# Void size when an amorphous dome densifies on crystallising

**Student:** An amorphous dome in a phase-change cell crystallises to a denser solid while its outer boundary stays put. How large is the void it leaves?

**Lecturer:** Take a hemisphere of radius $R$ standing on a flat base. It starts full of amorphous material of uniform density $\rho_a$ and ends with crystal of uniform density $\rho_c>\rho_a$. No mass enters or leaves, the curved boundary and the base do not move, and the void is empty. I write

$$k=\frac{\rho_c}{\rho_a},\qquad \delta=k-1,$$

and call $\delta$ the densification: the relative increase in density. The void fraction $f$ is the void volume divided by the whole volume inside the fixed boundary. The claim is

$$f=1-\frac{\rho_a}{\rho_c},\qquad b=R\left(1-\frac{\rho_a}{\rho_c}\right)^{1/3},$$

where $b$ is the radius of the void if it is collected into one hemisphere.

## First derivation: compare the two end states

**Student:** If the density rises by the fraction $\delta$, why isn't the void fraction simply $\delta$?

**Lecturer:** Let the mass decide. The enclosed volume is $V=\tfrac{2}{3}\pi R^3$, so the mass at the start is $\rho_a V$. At the end the crystal fills $V-V_v$, where $V_v$ is the void volume. Equal masses require

$$\rho_a V=\rho_c\,(V-V_v).$$

Dividing by $\rho_c V$ and rearranging gives

$$f=\frac{V_v}{V}=1-\frac{\rho_a}{\rho_c}=\frac{\delta}{1+\delta}.$$

Your $\delta$ is a different ratio. The crystal volume is $V-V_v=V/k$, so

$$\frac{V_v}{V-V_v}=k\left(1-\frac1k\right)=k-1=\delta .$$

Thus $\delta$ compares the void with the crystal, and $f$ compares it with the whole dome.

**Student:** And the radius?

**Lecturer:** A hemispherical void has volume $V_v=\tfrac23\pi b^3$. Dividing by $V=\tfrac23\pi R^3$ gives $b^3/R^3=f$, hence

$$b=R f^{1/3}=R\left(1-\frac{\rho_a}{\rho_c}\right)^{1/3}.$$

That completes the first derivation.

**Student:** Put numbers in.

**Lecturer:** Take a model phase-change dome with $R=$ 30 nm and an assumed densification of 6 percent. The void fraction is 5.66 percent, and the void radius is 11.5 nm.

**Student:** That looks far too big. A small volume change gives a linear change of about a third of it. Shouldn't the void be a fraction of a nanometre?

**Lecturer:** You are describing a different final state. Release the outer boundary and let the crystal contract to a compact hemisphere. Its radius is then $Rk^{-1/3}$, and the gap left at the old boundary has thickness

$$t=R\left(1-k^{-1/3}\right),$$

which is 0.577 nm in the model. The gap has volume

$$\frac{2\pi}{3}\left(R^3-\frac{R^3}{k}\right)=\frac{2\pi R^3}{3}f,$$

the same as that of the collected void. The gap spreads this volume over the large outer surface; the void gathers it around one point. The cube root then makes the void radius more than a third of $R$ in this model.

How differently do the void radius and the gap thickness respond to the densification? The plot shows $b$ and $t$ against $\delta$ on logarithmic axes, with $R$ fixed at 30 nm. The void radius stays far above the gap thickness over the whole range, and as $\delta$ decreases it shrinks much more slowly.

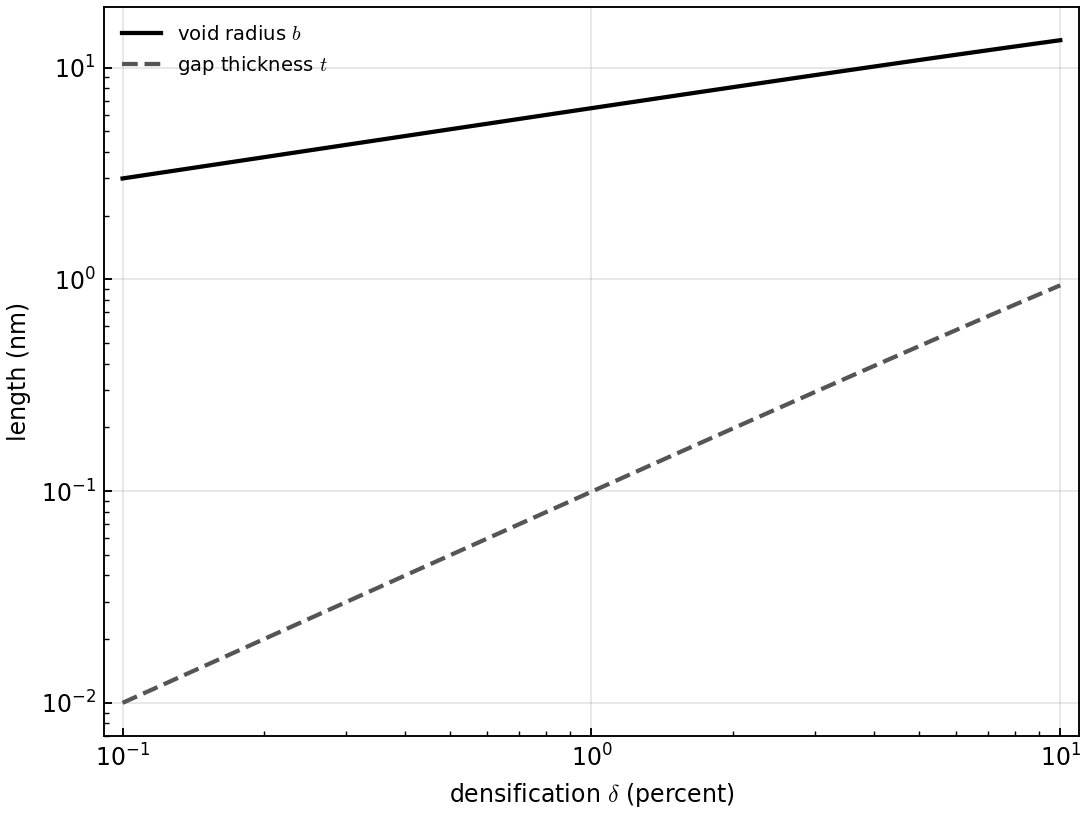

**Student:** So the answer must be delicate. What if the densification is off by one percentage point?

**Lecturer:** Differentiate $\ln b=\ln R+\tfrac13\ln\delta-\tfrac13\ln(1+\delta)$ at fixed $R$:

$$\frac{d\ln b}{d\ln\delta}=\frac13-\frac{\delta}{3(1+\delta)}=\frac{1}{3(1+\delta)}.$$

A small relative error in $\delta$ therefore enters $b$ with a factor below one third. For assumed densifications of 5 and 7 percent, the full formula gives 10.9 nm and 12.1 nm.

## Second derivation: follow the crystallisation front

**Student:** You compared a beginning with an end. I want to see a void actually open.

**Lecturer:** Then choose a path. Crystal starts at the curved boundary and grows inward behind a sharp hemispherical front of radius $s(t)$. The crystal is bonded to the boundary and stays at rest. Inside the front, the remaining amorphous material keeps the density $\rho_a$ and can flow. A void of radius $b(t)$ opens at the centre of the base, with $b=0$ when $s=R$. At a general moment there are three regions:

- void for $0<r<b$;
- amorphous material for $b<r<s$;
- crystal for $s<r<R$.

**Student:** Which way does the amorphous material move?

**Lecturer:** Outward, toward the front. Let $u=-ds/dt>0$ be the inward speed of the front and $w$ the outward speed of the amorphous material just inside it. During $dt$, each unit area of front creates a crystal layer of thickness $u\,dt$ and mass $\rho_c u\,dt$. Relative to the front, the amorphous material arrives with speed $u+w$ and supplies the mass $\rho_a(u+w)\,dt$. Therefore

$$\rho_c u=\rho_a(u+w)\quad\Longrightarrow\quad w=(k-1)u=\delta u .$$

**Student:** That fixes the speed at the front. How does the void surface know about it?

**Lecturer:** Through the constant amorphous density. For radial flow, the same volume per unit time must cross every hemisphere between $b$ and $s$:

$$2\pi r^2 v(r)=2\pi s^2 w\quad\Longrightarrow\quad v(r)=\delta u\,\frac{s^2}{r^2}.$$

The void surface moves with the amorphous material on it, so $db/dt=v(b)$. Multiplying by $b^2$ and using $u=-ds/dt$ gives

$$b^2\frac{db}{dt}=-\delta\,s^2\frac{ds}{dt}.$$

**Student:** But $v(b)$ diverges at the start, when $b=0$. Doesn't that ruin the integration?

**Lecturer:** Use $b^3$ as the variable. Its rate, $d(b^3)/dt=3\delta s^2u$, stays finite for finite $u$. Integrating from $b=0$ at $s=R$ gives

$$b^3=\delta\,(R^3-s^3).$$

The void grows as the front shrinks. Crystallisation is complete when no amorphous layer remains between them, that is, when $s=b$. Setting $s=b$ gives

$$b^3=\delta(R^3-b^3)\quad\Longrightarrow\quad (1+\delta)\,b^3=\delta R^3,$$

and since $1+\delta=\rho_c/\rho_a$,

$$b=R\left(\frac{\delta}{1+\delta}\right)^{1/3}=R\left(1-\frac{\rho_a}{\rho_c}\right)^{1/3}.$$

The void fraction follows from this radius as $f=b^3/R^3=1-\rho_a/\rho_c$.

**Student:** Isn't the total mass balance hidden in the last step?

**Lecturer:** The last step says only that the amorphous layer has vanished. The total mass balance can be checked afterwards. At any front position, the mass divided by $2\pi/3$ is

$$\rho_c(R^3-s^3)+\rho_a(s^3-b^3).$$

Insert $b^3=\delta(R^3-s^3)$ and $\rho_c=(1+\delta)\rho_a$. The terms in $\delta$ cancel, leaving $\rho_aR^3$, the initial value. Both derivations rest on conservation of mass, but the first applies it to the whole dome at two times, and the second applies it locally at a moving front and in the flow.

**Student:** Show me the path in numbers.

**Lecturer:** The crystallised share of the mass is

$$m=\frac{\rho_c(R^3-s^3)}{\rho_aR^3}=k\left(1-\frac{s^3}{R^3}\right).$$

For the same model dome:

| Front position | $s$ (nm) | $b$ (nm) | $m$ (percent) |
|---|---:|---:|---:|
| $s=R$ | 30 | 0 | 0 |
| $s=9R/10$ | 27 | 7.60 | 28.7 |
| $s=3R/4$ | 22.5 | 9.78 | 61.3 |
| $s=R/2$ | 15 | 11.2 | 92.8 |
| $s=b$ | 11.5 | 11.5 | 100 |

More than half of the final void radius is already present at $s=9R/10$. The volume grows in proportion to $R^3-s^3$, and the radius follows its cube root.

## What each route assumes

**Student:** If the results agree, why care which route I use?

**Lecturer:** Because they ask for different premises. Both need a fixed outer boundary, a closed dome, an empty void and uniform densities $\rho_a$ and $\rho_c$ in the two phases.

The first route adds nothing about the path. Crystal may start anywhere, provided that the final state is fully crystalline with density $\rho_c$. Its void fraction holds for any void shape or number of voids. The radius needs one more premise: the whole void volume sits in one hemisphere.

**Student:** Suppose it sits in one full sphere instead.

**Lecturer:** Then $\tfrac43\pi q^3=\tfrac23\pi b^3$, so the sphere has radius $q=b/2^{1/3}$, or 9.14 nm in the model. Its diameter is smaller than $R$, so it fits in the dome when it rests on the centre of the base. If the volume is shared among $N$ equal hemispheres, each has radius $b/N^{1/3}$.

**Student:** And the second route?

**Lecturer:** It adds these premises:

1. The front is sharp, hemispherical and centred on the base, and it moves inward from the outer boundary.
2. The crystal stays at rest once formed.
3. The amorphous material flows radially at constant density and can slide along the base.
4. One void opens at the centre as soon as the front starts to move.

In return, it gives the void radius at every stage, and the final hemispherical shape follows from the symmetric motion.

**Student:** So if crystal grows outward from the base centre, I lose the second derivation but keep the void fraction?

**Lecturer:** Yes, provided that the common premises hold and the dome ends fully crystalline. The fraction is then still $1-\rho_a/\rho_c$. The radius $R(1-\rho_a/\rho_c)^{1/3}$ applies if that void volume is collected into one hemisphere.